# How much does a low-work-function upper gate suppress gate-induced drain leakage?

**Question.** I am looking at a DRAM access transistor whose buried gate has two parts. The lower part controls the channel, and the upper part faces the n-type drain connected to the storage capacitor. With the word line off and the node high, electrons tunnel from the valence band to the conduction band in the drain under the upper gate.

Suppose the field there is $E_1$, and I lower the work function of the upper gate by $\Delta\Phi$. How do I get the new field $E_2$ and the ratio of the leakage current densities $J_2/J_1$? What does "at fixed band bending" mean here, given that the field and the band bending are tied together by the doping? My case is a 7 nm oxide at low field, where I suspect that leakage through traps begins to compete.

---

## Answer

For a tunnelling law $J=AE^p e^{-B/E}$ the result is

$$
E_2=E_1-\frac{\Delta\Phi}{qT},\qquad
\frac{J_2}{J_1}=\left(\frac{E_2}{E_1}\right)^{p}\exp\!\left[-B\left(\frac1{E_2}-\frac1{E_1}\right)\right],\qquad
T=t_{\rm ox}\,\frac{\varepsilon_{\rm si}}{\varepsilon_{\rm ox}} .
$$

It compares two points of equal band bending in a graded drain. A trap-assisted current adds a second term, which falls more slowly.

### Premises and conventions

- $q>0$ is the elementary charge, and work functions $\Phi$ are energies. $V_{DG}=V_D-V_G>0$ is the drain voltage relative to the gate.
- $E$ is the magnitude of the field in the silicon at the oxide interface. $\psi>0$ is the upward band bending from the neutral drain to that interface, in volts.
- The stack is treated as planar and one-dimensional at each point of the overlap. The oxide and its interfaces hold no charge.
- Holes generated at the interface are swept away, so the space charge in the silicon is that of fully depleted donors of local density $N$.
- $N$ varies slowly along the overlap. It is uniform in depth at each point, and the drain work function $\Phi_s$ is treated as constant.
- The local current density depends on the interface field through $J=AE^pe^{-B/E}$, with $A,B>0$ and $p\ge 0$ unchanged by the gate material.

### Step 1: voltage balance

The gate is negative relative to the drain, so its Fermi level lies higher by $qV_{DG}$. The local vacuum level lies $\Phi_m$ above the Fermi level at the gate and $\Phi_s$ above it in the neutral drain. The vacuum level at the gate is therefore higher by $qV_{DG}+\Phi_m-\Phi_s$. This difference is taken up by the oxide and by the bent bands:

$$
V_{DG}+\frac{\Phi_m-\Phi_s}{q}=E_{\rm ox}t_{\rm ox}+\psi .
$$

Without interface charge, the normal displacement is continuous, $\varepsilon_{\rm ox}E_{\rm ox}=\varepsilon_{\rm si}E$. Hence $E_{\rm ox}t_{\rm ox}=TE$, and

$$
TE+\psi=U,\qquad U\equiv V_{DG}+\frac{\Phi_m-\Phi_s}{q}. \tag{1}
$$

### Step 2: what fixed band bending means

In the depleted silicon the field falls linearly with depth $x$, as $E-qNx/\varepsilon_{\rm si}$, and vanishes at $W=\varepsilon_{\rm si}E/(qN)$. Integrating it gives

$$
\psi=\int_0^W\left(E-\frac{qNx}{\varepsilon_{\rm si}}\right)dx=\frac{\varepsilon_{\rm si}E^2}{2qN}. \tag{2}
$$

At one doping, a fixed $\psi$ would also fix $E$. The field can change at fixed $\psi$ because the doping is graded. Choose a reference bending $\psi_0$ larger than the band gap divided by $q$, so that valence states at the interface are level with conduction states deeper in the drain. For a given $U$, equations (1) and (2) select the point where $\psi=\psi_0$:

$$
E=\frac{U-\psi_0}{T},\qquad N=\frac{\varepsilon_{\rm si}E^2}{2q\psi_0}. \tag{3}
$$

When the gate material changes, this point moves to a different doping. The premise is that both dopings occur under the upper gate.

At a fixed point the answer would differ. Inserting (2) into (1) at constant $N$ and differentiating gives

$$
\frac{dE}{dU}=\frac{1}{T+\varepsilon_{\rm si}E/(qN)}=\frac1{T+W}<\frac1T ,
$$

so the field there falls by less than $\Delta\Phi/(qT)$, and part of the change appears as reduced band bending.

### Step 3: the field after the change of gate

Replacing $\Phi_m$ by $\Phi_m-\Delta\Phi$ lowers $U$ by $\Delta\Phi/q$. With $V_{DG}$, $\Phi_s$ and $\psi_0$ unchanged, (3) gives

$$
E_2=E_1-\frac{\Delta\Phi}{qT}. \tag{4}
$$

The tunnelling law needs $E_2>0$, which requires $\Delta\Phi<qTE_1$.

### Step 4: the band-to-band ratio

Dividing $J_2=AE_2^pe^{-B/E_2}$ by $J_1=AE_1^pe^{-B/E_1}$ cancels $A$:

$$
R_b\equiv\frac{J_2}{J_1}=\left(\frac{E_2}{E_1}\right)^p e^{-X},\qquad
X=B\left(\frac1{E_2}-\frac1{E_1}\right)=\frac{B\,\Delta\Phi}{qT\,E_1E_2}. \tag{5}
$$

The last form of $X$ follows from $E_1-E_2=\Delta\Phi/(qT)$. For $\Delta\Phi>0$ we have $X>0$ and $E_2<E_1$, so $R_b<1$.

The local sensitivity follows from $d\ln J/dE=p/E+B/E^2$ and (4):

$$
\frac{d\ln J}{d(\Delta\Phi)}=-\frac1{qT}\left(\frac pE+\frac B{E^2}\right).
$$

Its magnitude grows as $E$ falls. A given step in work function therefore suppresses band-to-band tunnelling by a larger factor at low field.

### Step 5: the competing trap-assisted current

Let an electron cross the gap in a locally uniform field $E$. Its energy $\epsilon$ above the local valence-band edge changes by $qE\,dx$ along the path. With decay constant $\kappa(\epsilon)$, the WKB transmission is

$$
\exp\left[-2\int\kappa\,dx\right]=\exp\left[-\frac{2}{qE}\int_0^{E_g}\kappa(\epsilon)\,d\epsilon\right],
\qquad B=\frac2q\int_0^{E_g}\kappa(\epsilon)\,d\epsilon .
$$

Take $\kappa$ symmetric about midgap, $\kappa(\epsilon)=\kappa(E_g-\epsilon)$, and place a trap at midgap. Each of the two steps, valence band to trap and trap to conduction band, then covers half of the integral and carries the factor $e^{-B/(2E)}$.

Let both steps have the same rate constant $c$, with thermal emission left out of the model. Valence states are full and conduction states empty, which blocks the reverse steps. For trap occupation $f$, the steady state requires $c(1-f)=cf$. Hence $f=1/2$, and the flux per trap is $c/2$. If $c$ also has the prefactor $E^p$, the trap-assisted current density is

$$
J_t=A_tE^pe^{-B/(2E)},\qquad
R_t\equiv\frac{J_{t,2}}{J_{t,1}}=\left(\frac{E_2}{E_1}\right)^pe^{-X/2}. \tag{6}
$$

Here $A_t$ is proportional to the trap density, which is taken to be equal at the two points.

Let $r=J_{t,1}/J_1$ be the trap-assisted current relative to the band-to-band current before the change. Afterwards this ratio is

$$
\rho_2=r\,\frac{R_t}{R_b}=r\,e^{X/2}, \tag{7}
$$

and the total current density changes by

$$
R_{\rm tot}=\frac{R_b+rR_t}{1+r}. \tag{8}
$$

Since $R_t>R_b$, it follows that $R_{\rm tot}>R_b$: traps weaken the suppression of the total.

For $r<1$ the two currents become equal when $re^{X/2}=1$, or $X=2\ln(1/r)$. Solving for the field $E_\times$, and then using (4) for the corresponding work-function step, gives

$$
E_\times=\frac{E_1}{1+(2E_1/B)\ln(1/r)},\qquad
\Delta\Phi_\times=qT(E_1-E_\times). \tag{9}
$$

### Numerical illustration: 7 nm oxide at low field

Take $V_{DG}$ = 2.5 V and lower the upper-gate work function by $\Delta\Phi$ = 0.3 eV. All other inputs are assumed parameters of a model cell:

| Assumed parameter | Value |
|---|---|
| Initial $\Phi_m-\Phi_s$ | 0.5 eV |
| Band gap $E_g$ | 1.1 eV |
| Reference band bending $\psi_0$ | 1.2 V |
| Relative permittivity, silicon | 12 |
| Relative permittivity, oxide | 4 |
| $B$ | 2.2 V/nm |
| $p$ | 2 |
| Initial trap-to-band current ratio $r$ | 0.05 |

The length that converts voltage to silicon field is $T$ = 21 nm. Equations (3) and (4) give

- $E_1$ = 0.0857 V/nm, at a point with $N$ = 2.03 × 10¹⁸ cm⁻³;
- $E_2$ = 0.0714 V/nm, at a point with $N$ = 1.41 × 10¹⁸ cm⁻³.

The model drain is assumed to contain both dopings under the upper gate. The exponent is $X$ = 5.13, and the currents follow:

| Quantity | Value |
|---|---|
| Band-to-band ratio $R_b$ | 0.00410 |
| Trap-assisted ratio $R_t$ | 0.0533 |
| Total ratio $R_{\rm tot}$ | 0.00644 |
| Trap-to-band current ratio afterwards, $\rho_2$ | 0.651 |

The band-to-band current density falls by a factor of 244, and the total by a factor of 155. The trap-assisted part rises from 0.05 of the band-to-band part to 0.651 of it. By (9), the two become equal at $E_\times$ = 0.0695 V/nm, reached with a work-function step of 0.341 eV. The chosen step of 0.3 eV stops short of that crossover. Beyond it, the trap-assisted current is the larger part of the leakage in this model.

The band-to-band current density falls more steeply than the trap-assisted one as the work-function step $\Delta\Phi$ grows, and the two curves cross at $\Delta\Phi_\times$. Both are plotted with their total, relative to the initial band-to-band value, at fixed $V_{DG}$ = 2.5 V, $t_{\rm ox}$ = 7 nm and $r$ = 0.05, with the other parameters as in the table of assumed values. Past the crossing, the total follows the shallower trap-assisted curve.

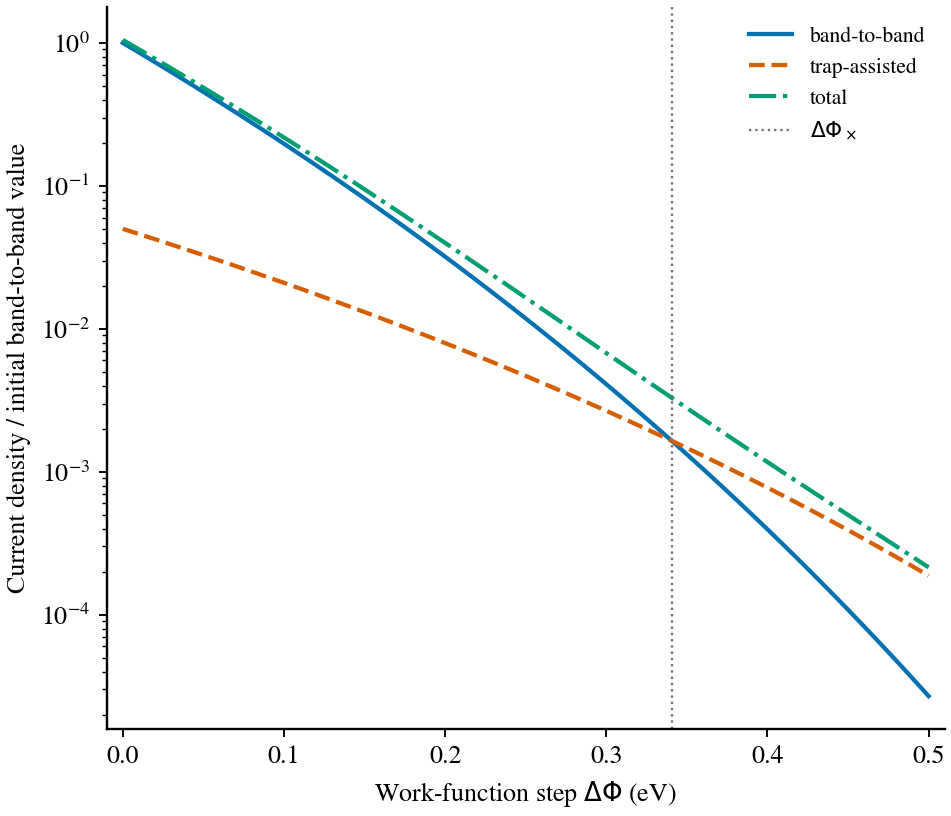

